# Time lag of GeO escape through a capping layer

## 1. Premises and conventions

A Si₃N₄ cap of thickness $L$ lies on a GeO₂/Ge stack. GeO forms in the stack by

$$\mathrm{Ge}+\mathrm{GeO_2}\rightarrow 2\,\mathrm{GeO},$$

dissolves in the base of the cap, diffuses through it and leaves at the top.

- The coordinate $x$ runs from the base, $x=0$, to the top, $x=L$. Flux is positive towards the top.
- $C(x,t)$ is the number of GeO molecules per volume of cap. $C_0$ is therefore the concentration inside the cap at its base, not the concentration in GeO₂.
- Transport is one-dimensional and follows Fick's law, $J=-D\,\partial C/\partial x$, with constant $D$.
- GeO neither reacts nor is trapped in the cap, and $L$ is constant.
- The stack holds the base at $C_0$ from $t=0$ on. GeO reaching the top is removed at once.
- The cap is empty at the start.

Conservation of GeO then gives the problem

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_0,\quad C(L,t)=0,\quad C(x,0)=0. \tag{1}$$

The boundary values hold for $t>0$. The initial value is approached in mean square, because base and initial values disagree at the corner $x=0$, $t=0$.

Wanted: the amount per area that has escaped through the top,

$$Q(t)=\lim_{\varepsilon\to0^+}\int_\varepsilon^t J(L,t')\,dt'. \tag{2}$$

## 2. Concentration in the cap

**Steady part.** With $\partial C/\partial t=0$ the profile is linear, and the boundary values fix it:

$$C_s(x)=C_0\left(1-\frac{x}{L}\right).$$

**Transient part.** Put $C=C_s+u$. Then $u$ obeys the same diffusion equation, vanishes at both faces, and starts from $u(x,0)=-C_s(x)$. The functions

$$\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2},\qquad n=1,2,\dots$$

satisfy the equation and both zero boundary values. The sines are complete on $(0,L)$, so $u(x,0)$ can be expanded in them. Its coefficients are

$$b_n=-\frac{2C_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx .$$

Integration by parts gives

$$\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{L}{n\pi}-\frac{1}{n\pi}\int_0^L\cos\frac{n\pi x}{L}\,dx=\frac{L}{n\pi},$$

since the last integral vanishes. Hence $b_n=-2C_0/(n\pi)$ and

$$C(x,t)=C_0\left(1-\frac{x}{L}\right)-\frac{2C_0}{\pi}\sum_{n=1}^{\infty}\frac{1}{n}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}. \tag{3}$$

**Validity of the series.** For $t\ge\varepsilon>0$ the exponentials make the series and all its derivatives converge uniformly, so it may be differentiated term by term. By Parseval's theorem,

$$\int_0^L C(x,t)^2\,dx\Big|_{t\to0^+}=\lim_{t\to0^+}\frac L2\sum_{n=1}^\infty b_n^2\left(1-e^{-n^2\pi^2Dt/L^2}\right)^2=0. \tag{4}$$

The limit may be taken term by term because $\sum b_n^2$ converges and bounds the sum. Thus (3) meets the initial condition.

**Uniqueness.** Let $w$ be the difference of two solutions. It vanishes at both faces, so

$$\frac{d}{dt}\int_0^L w^2\,dx=2D\int_0^L w\,\frac{\partial^2w}{\partial x^2}\,dx=-2D\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .$$

The integral of $w^2$ starts from zero and cannot grow. Hence $w=0$.

## 3. A balance for the escaped amount

Define the first moment of the GeO held in the cap,

$$M(t)=\int_0^L x\,C(x,t)\,dx .$$

Differentiate, insert (1), and integrate by parts:

$$\frac{dM}{dt}=D\int_0^L x\frac{\partial^2C}{\partial x^2}dx
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^L
=-L\,J(L,t)+D\,C_0 .$$

The last step uses $C(L,t)=0$, $C(0,t)=C_0$ and Fick's law. Solve for the flux and integrate from $\varepsilon$ to $t$:

$$\int_\varepsilon^tJ(L,t')\,dt'=\frac{DC_0}{L}(t-\varepsilon)-\frac{M(t)-M(\varepsilon)}{L}.$$

The Cauchy–Schwarz inequality gives

$$|M(\varepsilon)|\le\left(\frac{L^3}{3}\right)^{1/2}\left(\int_0^LC(x,\varepsilon)^2dx\right)^{1/2},$$

which tends to zero by (4). The limit in (2) therefore exists, and for every $t>0$

$$Q(t)=\frac{DC_0}{L}\,t-\frac1L\int_0^Lx\,C(x,t)\,dx. \tag{5}$$

The first term is the steady flux multiplied by the full time. The second is the deficit caused by filling the cap.

## 4. Late times

As $t\to\infty$ the transient in (3) dies out and $C\to C_s$. The moment tends to

$$\int_0^Lx\,C_0\left(1-\frac xL\right)dx=C_0\left(\frac{L^2}{2}-\frac{L^2}{3}\right)=\frac{C_0L^2}{6}.$$

Insertion in (5) gives the late-time line

$$\boxed{Q_\infty(t)=\frac{DC_0}{L}\left[t-\frac{L^2}{6D}\right]},\qquad t_{\rm lag}=\frac{L^2}{6D}. \tag{6}$$

The time lag $t_{\rm lag}$ is the intercept of this line with the time axis. It does not depend on $C_0$.

**Reading the line backwards.** Let $s=DC_0/L$ be the slope of the line. With $L$ known, slope and intercept give both parameters:

$$D=\frac{L^2}{6\,t_{\rm lag}},\qquad C_0=\frac{sL}{D}=\frac{6\,s\,t_{\rm lag}}{L}.$$

## 5. Distance from the line

The moment of one sine is

$$\int_0^Lx\sin\frac{n\pi x}{L}\,dx=-\frac{(-1)^nL^2}{n\pi}.$$

Put (3) into (5):

$$Q(t)=Q_\infty(t)+\frac{2C_0L}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2}. \tag{7}$$

The sum alternates, starts with a positive term, and its terms decrease in magnitude to zero. It therefore lies between zero and its first term:

$$0<Q(t)-Q_\infty(t)<\frac{2C_0L}{\pi^2}\,e^{-\pi^2Dt/L^2}. \tag{8}$$

The escaped amount approaches the line from above. The difference is below $\delta\,C_0L$, with $0<\delta<2/\pi^2$, once

$$t\ge\frac{L^2}{\pi^2D}\ln\frac{2}{\pi^2\delta}.$$

In units of $C_0L$, equations (6) and (7) give:

| $Dt/L^2$ | $t/t_{\rm lag}$ | $Q_\infty/(C_0L)$ | $Q/(C_0L)$ | $(Q-Q_\infty)/(C_0L)$ |
|---|---|---|---|---|
| 1/6 | 1 | 0 | 0.03904 | 0.0390 |
| 1/3 | 2 | 1/6 | 0.1742 | 0.00755 |
| 1/2 | 3 | 1/3 | 0.3348 | 0.00146 |
| 1 | 6 | 5/6 | 0.8333 | 1.05 × 10⁻⁵ |

At $t=t_{\rm lag}$ the line is zero, but the escaped amount is already positive. The time lag is an intercept, not a moment of first escape.

The escaped amount rises smoothly from zero and joins the late-time line from above, while the line itself crosses zero at $t_{\rm lag}$. Plotted are $Q$ from (7) and $Q_\infty$ from (6), in units of $C_0L$, against $Dt/L^2$; in this scaling the curves hold for any constant $L$, $D$ and $C_0$.

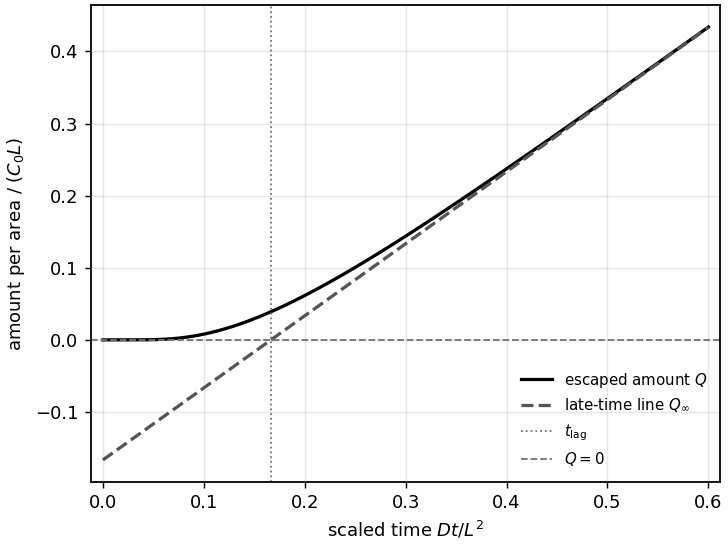

## 6. GeO drawn from the stack

Let $Q_{\rm in}(t)$ be the amount per area that has entered at the base. Without reaction in the cap, it equals the escaped amount plus the amount stored:

$$Q_{\rm in}(t)=Q(t)+\int_0^LC(x,t)\,dx .$$

At late times the stored amount tends to $C_0L/2$. With (6), the late-time line for the entry is

$$Q_{{\rm in},\infty}(t)=\frac{DC_0}{L}t-\frac{C_0L}{6}+\frac{C_0L}{2}
=\frac{DC_0}{L}\left[t+\frac{L^2}{3D}\right]. \tag{9}$$

Entry runs ahead of the steady flux by $2t_{\rm lag}$, while escape runs behind by $t_{\rm lag}$. The difference of the two lines is the steady content of the cap.

## 7. Numerical illustration

Take a Si₃N₄ cap of 15 nm on GeO₂/Ge, held at 600 °C for 1800 s. The model uses an assumed GeO diffusivity $D=$ 10⁻¹⁵ cm²/s at this temperature and an assumed base concentration $C_0=$ 10¹⁹ cm⁻³. The results below belong to this model cap.

**Time lag.** From (6),

$$t_{\rm lag}=\frac{L^2}{6D},$$

which is 375 s.

**Lateness.** The scaled time $Dt/L^2$ is 0.800. By (8), $Q$ exceeds the line by less than 1.13 × 10⁹ cm⁻². This is less than one thousandth of $Q_\infty$, so the line serves here to that accuracy.

**Escaped amount.** The steady flux $DC_0/L$ is 6.67 × 10⁹ cm⁻² s⁻¹. It acts for the effective time $t-t_{\rm lag}$, which is 1425 s. Hence

$$Q\approx\frac{DC_0}{L}\,(t-t_{\rm lag})$$

is 9.50 × 10¹² GeO molecules per cm². Leaving out the lag would give 1.20 × 10¹³ cm⁻², too much by $C_0L/6$, or 2.50 × 10¹² cm⁻².

**Drawn from the stack.** Equation (9) gives 1.70 × 10¹³ cm⁻². Of this, 7.50 × 10¹² cm⁻² is still in the cap at the end of the anneal, to the accuracy of the late-time lines.